\section*{Virial relation for interacting holes in a parabolic dot}

\subsection*{Premises and conventions}

I consider $N$ identical holes in a plane at zero magnetic field. They occupy a single band with an isotropic effective mass $m$ and a two-valued pseudospin, and the Hamiltonian does not act on that pseudospin. Hole energies are counted positive, so the confinement raises the energy as a hole moves outwards. With $\mathbf r_i$ measured from the dot centre,
\begin{equation}
H=T+V+W,\qquad T=-\frac{\hbar^2}{2m}\sum_i\nabla_i^2,\qquad
V=\frac{m\omega^2}{2}\sum_i r_i^2,
\end{equation}
\begin{equation}
W=\frac{e^2}{4\pi\varepsilon_0\varepsilon}\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}.
\end{equation}
Here $\varepsilon$ is a constant, independent of the distance between the holes. I write $X=(\mathbf r_1,\dots,\mathbf r_N)$ for the point in the configuration space of dimension $D=2N$, and $\langle\cdot\rangle$ for the expectation value in a normalised state.

All three terms are non-negative. I define $H$ through the sum of their quadratic forms, on the states for which each of the three expectation values is finite. Since $H\ge T+V$ and the oscillator $T+V$ has a purely discrete spectrum whose levels tend to infinity, the min-max principle gives $H$ a purely discrete spectrum too. Every eigenstate is therefore bound, and $\langle T\rangle$, $\langle V\rangle$ and $\langle W\rangle$ are finite in it.

The claim is that every eigenstate, ground or excited, obeys
\begin{equation}
2\langle T\rangle-2\langle V\rangle+\langle W\rangle=0,\qquad
E=2\langle V\rangle+\tfrac12\langle W\rangle .
\end{equation}

\subsection*{Stretching an eigenstate}

For $s>0$ I stretch all coordinates by the same factor:
\begin{equation}
\Psi_s(X)=s^{-D/2}\,\Psi(X/s).
\end{equation}
The prefactor keeps the norm, as the substitution $X=sY$ shows. Every hole is treated alike, so antisymmetry and the spin state are preserved.

Two derivatives bring down $s^{-2}$, the confinement is homogeneous of degree $2$, and the repulsion is homogeneous of degree $-1$:
\begin{equation}
V(sX)=s^2V(X),\qquad W(sX)=s^{-1}W(X).
\end{equation}
Let $H\Psi=E\Psi$. I evaluate this equation at the point $X/s$ and express each term through operators at $X$. The result is
\begin{equation}
H_s\Psi_s=E\Psi_s,\qquad H_s=s^2T+s^{-2}V+sW .
\end{equation}
The stretched function is thus an eigenstate of a different Hamiltonian with the same eigenvalue.

Now I take the product of this equation with $\Psi$, and the product of the original equation with $\Psi_s$. Products with $T$, $V$ and $W$ are understood as quadratic forms. Since $H$ is Hermitian and $E$ is real,
\begin{equation}
\langle\Psi|H|\Psi_s\rangle=E\langle\Psi|\Psi_s\rangle,\qquad
\langle\Psi|H_s|\Psi_s\rangle=E\langle\Psi|\Psi_s\rangle .
\end{equation}
The right-hand sides are equal. Subtraction leaves
\begin{equation}
(1-s^2)\langle\Psi|T|\Psi_s\rangle+(1-s^{-2})\langle\Psi|V|\Psi_s\rangle
+(1-s)\langle\Psi|W|\Psi_s\rangle=0 .
\end{equation}
For $s\neq1$ I divide by $1-s$, using $1-s^{-2}=-(1-s)(1+s)/s^2$:
\begin{equation}
(1+s)\langle\Psi|T|\Psi_s\rangle-\frac{1+s}{s^2}\langle\Psi|V|\Psi_s\rangle
+\langle\Psi|W|\Psi_s\rangle=0 .
\end{equation}

The limit $s\to1$ needs continuity of the three matrix elements. Stretching is a unitary operation $D_s$ that is strongly continuous on square-integrable functions, and homogeneity gives
\begin{equation}
\nabla\Psi_s=s^{-1}D_s\nabla\Psi,\quad
V^{1/2}\Psi_s=s\,D_sV^{1/2}\Psi,\quad
W^{1/2}\Psi_s=s^{-1/2}D_sW^{1/2}\Psi .
\end{equation}
The functions $\nabla\Psi$, $V^{1/2}\Psi$ and $W^{1/2}\Psi$ are square integrable because the three expectation values are finite. Each left-hand side therefore tends to its value at $s=1$, and each matrix element tends to the corresponding expectation value. What remains is
\begin{equation}
2\langle T\rangle-2\langle V\rangle+\langle W\rangle=0 .
\end{equation}
The argument used one eigenvector and no property of its neighbours in the spectrum, so it covers degenerate levels as well.

\subsection*{Forms of the energy}

From the virial relation, $\langle T\rangle=\langle V\rangle-\frac12\langle W\rangle$. Inserting this in $E=\langle T\rangle+\langle V\rangle+\langle W\rangle$ gives
\begin{equation}
E=2\langle V\rangle+\tfrac12\langle W\rangle .
\end{equation}
If I eliminate $\langle V\rangle$ or $\langle W\rangle$ instead, I find
\begin{equation}
E=2\langle T\rangle+\tfrac32\langle W\rangle=3\langle V\rangle-\langle T\rangle .
\end{equation}
For $N\ge2$ the repulsion is positive, hence $\langle V\rangle>\langle T\rangle$. The equal division between kinetic and confinement energy that holds for independent holes is shifted towards the confinement by exactly $\frac12\langle W\rangle$.

\subsection*{What the relation tests in a configuration-interaction calculation}

A configuration-interaction (CI) calculation diagonalises $H$ in a finite set of basis states. I define the virial residual of the resulting state as
\begin{equation}
Q=2\langle T\rangle-2\langle V\rangle+\langle W\rangle .
\end{equation}
To interpret it, I stretch every basis state by $s$. The matrices of the three terms then scale separately, and the CI matrix becomes
\begin{equation}
\mathsf H(s)=s^{-2}\mathsf T+s^2\mathsf V+s^{-1}\mathsf W .
\end{equation}
For a nondegenerate eigenvalue $E_{\rm CI}(s)$ the Hellmann--Feynman theorem applies within the finite matrix problem. It gives
\begin{equation}
\left.\frac{dE_{\rm CI}}{ds}\right|_{s=1}
=-2\langle T\rangle+2\langle V\rangle-\langle W\rangle=-Q .
\end{equation}
A positive residual means that a slightly wider basis lowers this eigenvalue. A negative residual calls for a narrower one.

A nonzero $Q$ proves that the CI state is not an eigenstate of $H$. A zero $Q$ proves stationarity against a common stretch, which is a weaker statement than being an eigenstate. I therefore use the relation as a necessary test, and the three-hole example below contains a state that passes it without solving the eigenvalue problem.

\subsection*{Three holes: separating the centre of mass}

I now measure length in $\ell=\sqrt{\hbar/(m\omega)}$ and energy in $\hbar\omega$. The strength of the repulsion is the number
\begin{equation}
\lambda=\frac{e^2}{4\pi\varepsilon_0\varepsilon\,\ell\,\hbar\omega}.
\end{equation}
For three holes I take the orthogonal combinations
\begin{equation}
\mathbf u=\frac{\mathbf r_1-\mathbf r_2}{\sqrt2},\quad
\mathbf v=\frac{\mathbf r_1+\mathbf r_2-2\mathbf r_3}{\sqrt6},\quad
\mathbf c=\frac{\mathbf r_1+\mathbf r_2+\mathbf r_3}{\sqrt3}.
\end{equation}
Orthogonality preserves both the sum of squares and the Laplacian. The repulsion does not contain $\mathbf c$, so the centre of mass is an independent planar oscillator. I keep it in its ground state, where it contributes $\frac12$ to $\langle T\rangle$ and $\frac12$ to $\langle V\rangle$.

The lowest configuration of independent holes has two holes in the $s$ orbital and one in a $p$ orbital. With $z_j=x_j+iy_j$, $z_u=(z_1-z_2)/\sqrt2$ and $\rho^2=u^2+v^2$, I generalise it to
\begin{equation}
F(1,2;3)=z_u\,g(\rho)\,e^{-c^2/2},
\end{equation}
where holes 1 and 2 have spin up and hole 3 has spin down. The full state is the normalised sum over the three cyclic relabellings with their spin assignments. It is antisymmetric because $F$ changes sign under $1\leftrightarrow2$ and $\rho$ is symmetric in all holes. The spin-raising operator produces the sum of the three spatial functions, which is proportional to
\begin{equation}
(z_1-z_2)+(z_2-z_3)+(z_3-z_1)=0 .
\end{equation}
The state thus has total pseudospin $\frac12$. Its orbital angular momentum is $+1$ in units of $\hbar$. The three spin assignments are mutually orthogonal and contribute equally, so expectation values can be taken with $F$ alone.

\subsection*{The radial Hamiltonian}

For the kinetic energy I use that $z_u$ is harmonic and homogeneous of degree $1$ in the four coordinates $(\mathbf u,\mathbf v)$:
\begin{equation}
\nabla^2(z_ug)=z_u\left(g''+\frac3\rho g'\right)+\frac{2g'}{\rho}z_u
=z_u\left(g''+\frac5\rho g'\right).
\end{equation}
The volume element $\rho^3d\rho$ and the factor $|z_u|^2\propto\rho^2$ combine to the radial weight $\rho^5d\rho$.

The repulsion equals $\lambda/\rho$ times a function of the angles on the sphere $\rho=\text{const}$. Averaging with the fixed angular factor of $|z_u|^2$ turns it into $\lambda C/\rho$, where $C$ does not depend on $g$. I may therefore compute $C$ from the convenient choice $g=e^{-\rho^2/2}$. For pair 1--2 the distance is $\sqrt2\,u$, and
\begin{equation}
\left\langle\frac1u\right\rangle=
\frac{\int_0^\infty u^2e^{-u^2}du}{\int_0^\infty u^3e^{-u^2}du}=\frac{\sqrt\pi}{2}.
\end{equation}
For pair 1--3 the distance is $\sqrt2\,a$ with $\mathbf a=\frac12\mathbf u+\frac{\sqrt3}{2}\mathbf v$. I complete the rotation with $\mathbf b=-\frac{\sqrt3}{2}\mathbf u+\frac12\mathbf v$, so that $\mathbf u=\frac12\mathbf a-\frac{\sqrt3}{2}\mathbf b$. The cross term in $u^2$ averages to zero over the angle between $\mathbf a$ and $\mathbf b$. Let a bar denote the average with the normalised weight $e^{-a^2-b^2}/\pi^2$. Then $\overline{u^2}=1$, and
\begin{equation}
\left\langle\frac1a\right\rangle=\frac14\,\overline{a}
+\frac34\,\overline{b^2}\;\overline{a^{-1}}
=\frac{\sqrt\pi}{8}+\frac{3\sqrt\pi}{4}=\frac{7\sqrt\pi}{8}.
\end{equation}
Pair 2--3 gives the same value by the exchange of holes 1 and 2. In the same Gaussian state,
\begin{equation}
\left\langle\frac1\rho\right\rangle=
\frac{\int_0^\infty\rho^4e^{-\rho^2}d\rho}{\int_0^\infty\rho^5e^{-\rho^2}d\rho}
=\frac{3\sqrt\pi}{8}.
\end{equation}
The constant follows as
\begin{equation}
C=\frac{1}{\sqrt2}\,
\frac{\sqrt\pi/2+2\cdot7\sqrt\pi/8}{3\sqrt\pi/8}=3\sqrt2 .
\end{equation}
With $\gamma=3\sqrt2\,\lambda$ the radial eigenvalue problem reads
\begin{equation}
-\frac12\left(g''+\frac5\rho g'\right)+\frac{\rho^2}{2}g+\frac\gamma\rho g=\epsilon g,
\qquad E=(1+\epsilon)\hbar\omega .
\end{equation}
This is $H$ projected on one angular function. By the Ritz principle its lowest $E$ is an upper bound to the lowest three-hole energy with this spin and angular momentum. The three radial terms have degrees $-2$, $2$ and $-1$ under $\rho\to s\rho$, so the stretching proof applies to them unchanged. The centre of mass adds equal amounts to $\langle T\rangle$ and $\langle V\rangle$, and these cancel in $Q$. The virial relation therefore holds for the solutions of the projected problem.

\subsection*{A closed-form check}

I try $g=(1+\alpha\rho)e^{-\rho^2/2}$. After division by the exponential, the radial equation contains the powers $\rho$, $1$ and $\rho^{-1}$. Their coefficients require
\begin{equation}
4\alpha=\epsilon\alpha,\qquad 3+\gamma\alpha=\epsilon,\qquad
-\tfrac52\alpha+\gamma=0 .
\end{equation}
The solution with positive $\gamma$ is $\epsilon=4$, $\gamma=\sqrt{5/2}$, $\alpha=\sqrt{2/5}$. With the weight $\rho^5$ the Gaussian integrals give
\begin{equation}
\langle\rho^2\rangle=\frac{\frac{39}{5}+\frac{105}{16}\sqrt\pi\,\alpha}{n},\quad
\gamma\left\langle\frac1\rho\right\rangle=\frac{2+\frac{15}{8}\sqrt\pi\,\alpha}{n},\quad
n=\frac{11}{5}+\frac{15}{8}\sqrt\pi\,\alpha .
\end{equation}
The radial part of $2\langle V\rangle+\frac12\langle W\rangle$ is therefore
\begin{equation}
\langle\rho^2\rangle+\frac\gamma2\left\langle\frac1\rho\right\rangle
=\frac{\frac{44}{5}+\frac{15}{2}\sqrt\pi\,\alpha}{n}=4=\epsilon,
\end{equation}
as the virial relation demands.

\subsection*{The CI matrices}

For general $\gamma$ I expand $g$ in the oscillator functions
\begin{equation}
g_n(\rho)=\sqrt{\frac{2}{(n+1)(n+2)}}\;L_n^{(2)}(\rho^2)\,e^{-\rho^2/2},
\qquad n=0,1,\dots,M-1 .
\end{equation}
They are orthonormal with the weight $\rho^5$. Each $z_ug_ne^{-c^2/2}$ is a polynomial times a Gaussian, hence a finite combination of products of oscillator orbitals. The calculation is thus a CI calculation in $M$ symmetry-adapted combinations of configurations.

The oscillator part is diagonal with entries $2n+3$. The Laguerre recurrence gives the confinement matrix
\begin{equation}
\mathsf U_{nn}=n+\tfrac32,\qquad
\mathsf U_{n,n+1}=\mathsf U_{n+1,n}=-\tfrac12\sqrt{(n+1)(n+3)},
\end{equation}
and the kinetic matrix is $\mathsf K_{nm}=(2n+3)\delta_{nm}-\mathsf U_{nm}$. For $1/\rho$ I factor the Laguerre generating function, $(1-t)^{-3}=(1-t)^{-1/2}(1-t)^{-5/2}$. This expresses $L_n^{(2)}$ through the polynomials $L_j^{(3/2)}$, which are orthogonal with the weight that occurs in the integral. The result is $\mathsf A=\mathsf B\mathsf B^{\mathsf T}$ with
\begin{equation}
\mathsf B_{nj}=\frac{\Gamma(n-j+\frac12)}{\sqrt\pi\,(n-j)!}
\sqrt{\frac{\Gamma(j+\frac52)}{j!\,(n+1)(n+2)}}\quad(j\le n),
\end{equation}
and $\mathsf B_{nj}=0$ for $j>n$. The lowest eigenvalue of $\mathsf K+\mathsf U+\gamma\mathsf A$ is $\epsilon_M$.

\subsection*{Numerical illustration: three holes in a Ge dot}

I use the static dielectric constant 16.2 of Ge (compiled value, Ioffe Institute). The in-plane mass of 0.05 free-electron masses and the confinement quantum $\hbar\omega=$ 2 meV are assumed parameters of the model, so the energies below belong to the model. They give $\ell=$ 27.6 nm, $\lambda=$ 1.61 and $\gamma=$ 6.83.

I obtain $Q$ from the slope of $\epsilon_M$ under a stretch of the basis, by a central difference with the step 0.0001 in $s$. For $M=1$ the state is the unstretched oscillator configuration, where $\langle T\rangle=\langle V\rangle$ and $Q=\langle W\rangle$.

\begin{center}
\begin{tabular}{ccc}
$M$ & $E$ (meV) & $Q$ (meV)\\ \hline
1 & 17.080 & 9.08\\
2 & 15.620 & 0.780\\
10 & 15.607 & −5.1 × 10⁻⁵\\
30 & 15.607 & −2.2 × 10⁻⁶
\end{tabular}
\end{center}

For $M=30$ I also need the three parts separately. By the Hellmann--Feynman theorem each one is the derivative of the eigenvalue with respect to the logarithm of a prefactor placed before $\mathsf K$, $\mathsf U$ or $\gamma\mathsf A$. I use the same relative step and add the centre-of-mass contributions:
\begin{itemize}
\item $\langle T\rangle=$ 2.8822 meV,
\item $\langle V\rangle=$ 6.1630 meV,
\item $\langle W\rangle=$ 6.5618 meV.
\end{itemize}
The virial expression $2\langle V\rangle+\frac12\langle W\rangle$ gives 15.607 meV, against the eigenvalue $E=$ 15.607 meV. The two agree to better than one part in ten thousand, and $|Q|$ is below one thousandth of $\langle W\rangle$.

The single configuration shows why this test is necessary but not sufficient. Stretched by $s$, it has the radial energy
\begin{equation}
\epsilon_1(s)=\frac32\left(s^{-2}+s^2\right)+\frac{3\sqrt\pi}{8}\frac{\gamma}{s},
\end{equation}
which is stationary when
\begin{equation}
3s^4-\frac{3\sqrt\pi}{8}\gamma s-3=0 .
\end{equation}
The positive root is $s=$ 1.31. There $Q=0$ by construction and $E=$ 15.828 meV, above the value for $M=30$. The stretched Gaussian does not solve the radial equation, because its kinetic and confinement terms contain no $1/\rho$ contribution to cancel $\gamma/\rho$. It satisfies the virial relation all the same. In this dot I therefore read $Q$ together with the change of $E$ as $M$ grows.

Stretching the single configuration until $Q=0$ brings it to the minimum of its energy curve, but not to an eigenstate of $H$. The figure shows this for $\hbar\omega=$ 2 meV and $\gamma=$ 6.83, with the lowest CI energy for $M=1$ and $M=2$ plotted against the stretch $s$ of the basis. The minimum for $M=1$, at $s=$ 1.31, stays above the horizontal line, which marks the energy for $M=30$ in the unstretched basis.

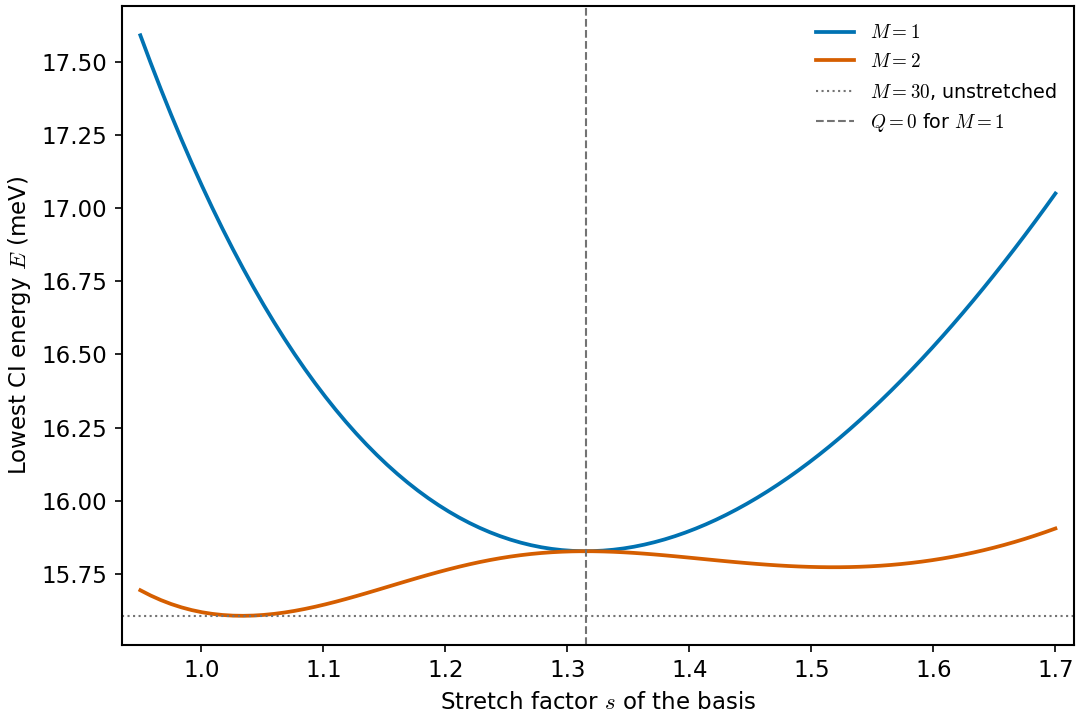

